# Sol fraction of a crosslinking film: limits, scaling and crossovers

## Conventions and the equation

I consider a polystyrene-type film that is exposed to electrons and then extracted, so that the sol leaves and the gel stays. The sol fraction $s$ is the extracted mass over the initial polymer mass. $D$ is the absorbed energy per mass. $G_x$ and $G_s$ are the amounts of crosslinks and of main-chain scissions per absorbed energy, in mol/J. One crosslink joins two chain points and counts once in $G_x$. $M_{n0}$ is the initial number-average molar mass.

My premises are:

- The initial distribution is most probable, and chains and fragments are long enough for chain mass to be treated as continuous.
- Scissions and crosslinks fall at random and independently, with constant $G_s$ and $G_x$ and a uniform dose.
- Finite clusters contain no closed loops.
- Extraction removes all of the sol and none of the gel.

**Scission.** Per unit mass of polymer, the initial number density of chains of mass $m$ is $n_0(m)=M_{n0}^{-2}e^{-m/M_{n0}}$. Let $k=G_sD$ be the amount of cuts per mass. A fragment of mass $m$ is an uncut chain, an end piece, or an inner piece of a longer chain:

$$n(m)=e^{-km}\left[n_0(m)+\int_0^\infty (2k+k^2t)\,n_0(m+t)\,dt\right]=\frac{e^{-m/M}}{M^2},\qquad \frac1M=\frac1{M_{n0}}+G_sD .$$

The distribution thus stays most probable, with number average $M$.

**Crosslinking.** The amount of crosslinked points per mass is $\nu=2G_xD$. I pick a mass point at random. Its chain has mass $m$ with density $w(m)=(m/M^2)e^{-m/M}$ and carries a Poisson number of crosslinked points with mean $\nu m$. Each partner is again a random mass point, and the branch behind it is finite with probability $s$. Hence

$$s=\int_0^\infty w(m)\,e^{-\nu m(1-s)}\,dm=\frac{1}{[1+\nu M(1-s)]^2}.$$

Taking the square root and factoring gives

$$(1-\sqrt s)\left[\nu M\sqrt s\,(1+\sqrt s)-1\right]=0 .$$

The probability of a finite cluster is the smallest non-negative root. Beyond gelation this is the root of the bracket:

$$\boxed{\,s+\sqrt s=\frac{G_s}{2G_x}+\frac{1}{2G_xM_{n0}D}\,}$$

This is the Charlesby–Pinner equation. Before gelation $s=1$.

## Dimensional analysis

I treat energy, mass and amount as separate dimensions. Then $D$ is energy/mass, $M_{n0}$ is mass/amount, and both yields are amount/energy. The product of a yield, $M_{n0}$ and $D$ is dimensionless, so the dimensional matrix has rank 2, and four variables leave two groups:

$$r=\frac{G_s}{2G_x},\qquad x=2G_xM_{n0}D .$$

Here $r$ is the number of scissions per crosslinked point, and $x$ is the number of crosslinked points per initial number-average chain. The equation merges them into one variable:

$$y=r+\frac1x,\qquad s(y)=\left(\frac{\sqrt{1+4y}-1}{2}\right)^2,\qquad 0<y\le 2 .$$

The gel point is $y=2$, so

$$x_g=\frac1{2-r},\qquad D_g=\frac{1}{M_{n0}(4G_x-G_s)} .$$

A gel needs $r<2$, that is $G_s<4G_x$. Dose and initial molar mass enter through their product alone: doubling $M_{n0}$ halves the dose for any chosen $s$.

## Three expansions that serve every parameter

Differentiating the closed form gives

$$s'(y)=1-\frac1{\sqrt{1+4y}},\qquad \tfrac12 s''(y)=(1+4y)^{-3/2}.$$

**Near the gel point.** With $\delta=2-y$, the gel fraction $g=1-s$ is

$$g=\frac{2\delta}{3}-\frac{\delta^2}{27}+O(\delta^3).$$

**Deep in the gel.** For $y\to0$,

$$s=y^2-2y^3+5y^4+O(y^5).$$

**Around a finite value.** For $y=y_0+\eta$ with small $\eta$,

$$s=s(y_0)+\left(1-\frac1{\sqrt{1+4y_0}}\right)\eta+\frac{\eta^2}{(1+4y_0)^{3/2}}+O(\eta^3).$$

## Regimes of each parameter

**Dose, or initial molar mass.** Below $D_g$ there is no gel. Just above it I write $D=D_g(1+\epsilon)$, so $\delta=(2-r)\epsilon/(1+\epsilon)$ and

$$g=\frac{2(2-r)}3\,\epsilon-\left[\frac{2(2-r)}3+\frac{(2-r)^2}{27}\right]\epsilon^2+O(\epsilon^3).$$

The initial slope $dg/d\ln D=2(2-r)/3$ depends on the yield ratio alone. A higher molar mass shifts the onset and leaves this slope unchanged.

At large dose with $r>0$, I set $y_0=r$ and $\eta=1/x$:

$$s=s_\infty+\left(1-\frac1{\sqrt{1+4r}}\right)\frac1x+\frac{1}{(1+4r)^{3/2}x^2}+O(x^{-3}),\qquad s_\infty=s(r).$$

Scission leaves a residual sol that no dose removes. For $r=0$ the plateau vanishes and $s=x^{-2}-2x^{-3}+O(x^{-4})$.

The same expansions hold for $M_{n0}$ at fixed dose, with $\epsilon=M_{n0}/M_g-1$ and $M_g=1/[(4G_x-G_s)D]$.

**Crosslink yield.** At fixed $D$, $M_{n0}$ and $G_s$, both terms of $y$ fall as $1/G_x$. The onset is

$$G_{x,g}=\frac14\left(G_s+\frac1{M_{n0}D}\right),\qquad y=\frac{2G_{x,g}}{G_x}.$$

With $G_x=G_{x,g}(1+\epsilon)$, the small end is $g=\frac43\epsilon-\frac{40}{27}\epsilon^2+O(\epsilon^3)$. At the large end, with $\gamma=G_x/G_{x,g}$,

$$s=\frac4{\gamma^2}\left(1-\frac4\gamma\right)+O(\gamma^{-4}).$$

Raising $G_x$ drives $s$ to zero even when $G_s>0$; raising $D$ does not.

**Scission yield.** For small $G_s$ at fixed $x>1/2$, I set $y_0=1/x$ and $\eta=r$:

$$s=s(1/x)+\left(1-\frac1{\sqrt{1+4/x}}\right)r+\frac{r^2}{(1+4/x)^{3/2}}+O(r^3).$$

At the large end the gel disappears at $G_{s,g}=4G_x-1/(M_{n0}D)$. Just below this value,

$$g=\frac{G_{s,g}-G_s}{3G_x}-\frac{(G_{s,g}-G_s)^2}{108\,G_x^2}+\dots$$

**Yield ratio at infinite dose.** Small $r$ gives $s_\infty=r^2-2r^3+O(r^4)$. Near the upper limit, $r=2-\kappa$ gives a largest gel fraction $g_\infty=2\kappa/3-\kappa^2/27+O(\kappa^3)$, while $D_g=1/(2G_xM_{n0}\kappa)$ diverges.

## Where the crossovers lie

**From onset to power law.** I use the logarithmic slope. With $u=\sqrt s$ and $y=u(1+u)$,

$$-\frac{d\ln s}{d\ln x}=\frac{2(1+u)}{1+2u}\,\frac{1}{xy}.$$

For $r=0$ the last factor is 1, and the slope rises from $4/3$ at the gel point to 2 at infinite dose. I place the crossover halfway, at slope $5/3$. This gives $u=1/4$, hence $s=1/16$, $y=5/16$ and $x=16/5$, which is $32/5$ times the gel dose.

**From power law to plateau.** The two terms of $y$ are equal at $x=1/r$, or

$$D_c=\frac1{G_sM_{n0}} .$$

This is one scission per initial number-average chain, independent of $G_x$. At $D_c$ the variable is $y=2r$, so $s/s_\infty\to4$ as $r\to0$. The crossover lies above the gel dose when $r<1$. An intermediate regime $s\simeq x^{-2}$ needs $16/5\ll x\ll1/r$, so $r<5/16$ is necessary and $r\ll5/16$ gives a wide window.

**Half retention.** Setting $s=1/2$ gives

$$\frac{D_{1/2}}{D_g}=\frac{2-r}{\frac12+\frac1{\sqrt2}-r}.$$

The denominator vanishes at $r=\frac12+\frac1{\sqrt2}$. At or above this ratio, no finite dose retains half of the film.

## Numbers for a model film

I assume $M_{n0}$ = 100 kg/mol, $G_x$ = 5 × 10⁻⁹ mol/J and $G_s$ = 2 × 10⁻⁹ mol/J. In events per 100 eV, the yields are 0.0482 and 0.0193. To convert to areal charge $Q$, I assume that each incident electron deposits $S_m$ = 10⁷ eV cm²/g, defined as energy per mass thickness and averaged over the film. Then $D=QS_m/e$, with $e$ the elementary charge. The results below belong to this model.

The yield ratio is $r$ = 0.200. Gelation starts at $D_g$ = 556 J/g, or $Q_g$ = 0.556 C/m². Half retention needs 993 J/g, which is 1.79 times the gel dose.

The initial film is 100 nm thick. If the dried gel keeps the film's area and density, its thickness is $h=h_0(1-s)$. The expansion column uses the gel-point series through $\delta^2$ in the first two rows and the plateau series through $x^{-2}$ in the last two.

| $D$ (J/g) | $Q$ (C/m²) | $x$ | $s$, closed form | $s$, expansion | $h$ (nm) |
|---|---|---|---|---|---|
| 600 | 0.600 | 0.600 | 0.912 | 0.912 | 8.82 |
| 1000 | 1 | 1 | 0.496 | 0.490 | 50.4 |
| 5000 | 5 | 5 | 0.0938 | 0.0967 | 90.6 |
| 20000 | 20 | 20 | 0.0429 | 0.0429 | 95.7 |

In every row the two values of $s$ differ by less than one percent of the initial film mass. At infinite dose the model retains 97.1 nm, with $s_\infty$ = 0.0292.

The scission-free crossover $x=16/5$ corresponds to 3200 J/g, and the scission crossover is $D_c$ = 5000 J/g. Their ratio is 1.56. At the lower of these doses the logarithmic slope is 0.959, below 1 and hence far from the limiting value 2. The model film therefore has no developed $x^{-2}$ regime: scission bends the curve toward its plateau first.

The sol fraction of the model film levels off toward $s_\infty$, whereas without scission it keeps falling and approaches the $x^{-2}$ law. Both curves show the closed form against dose, with $s=1$ before gelation, at fixed $M_{n0}$ = 100 kg/mol and $G_x$ = 5 × 10⁻⁹ mol/J. The vertical lines mark the two crossover doses, and at both of them the curves have already separated clearly.

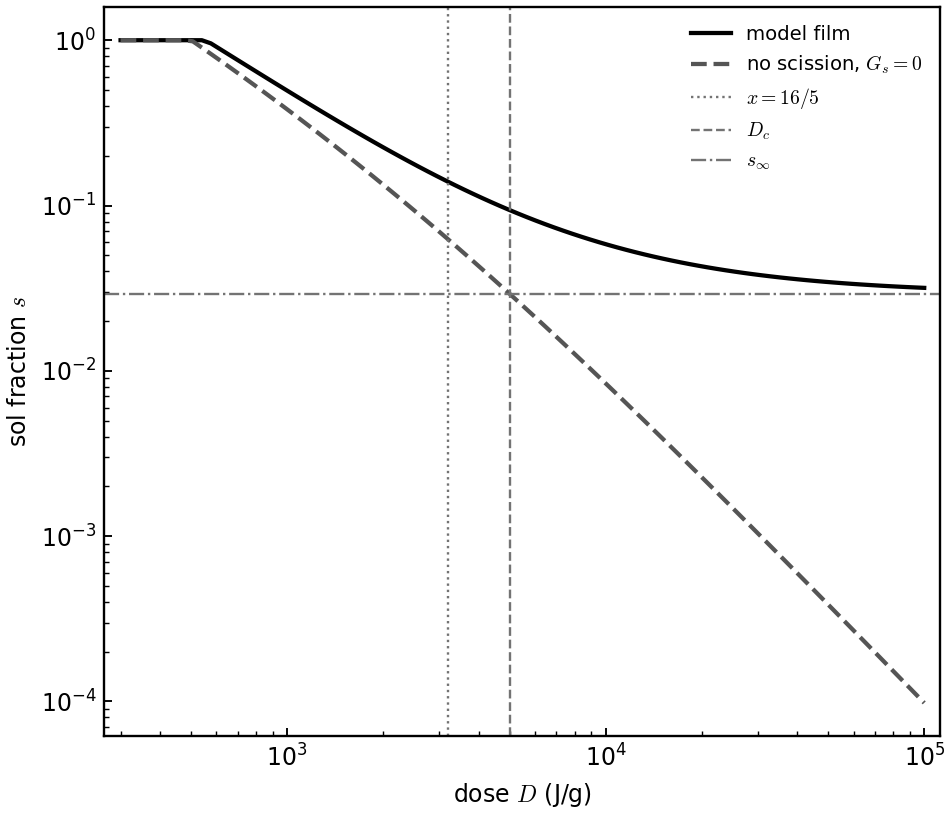

At a fixed dose of 1000 J/g, changing one parameter at a time puts the gel boundary at:

- $M_g$ = 55.6 kg/mol, with gel above this molar mass;
- $G_{x,g}$ = 3.00 × 10⁻⁹ mol/J, with gel above this yield;
- $G_{s,g}$ = 1.00 × 10⁻⁸ mol/J, with gel below this yield.

For extraction data that meet the premises, I plot $s+\sqrt s$ against $1/D$. The intercept is $r$, and the slope is $B=1/(2G_xM_{n0})$. The gel dose follows as $D_g=B/(2-r)$ without a separate value of $M_{n0}$; the absolute yields require $M_{n0}$.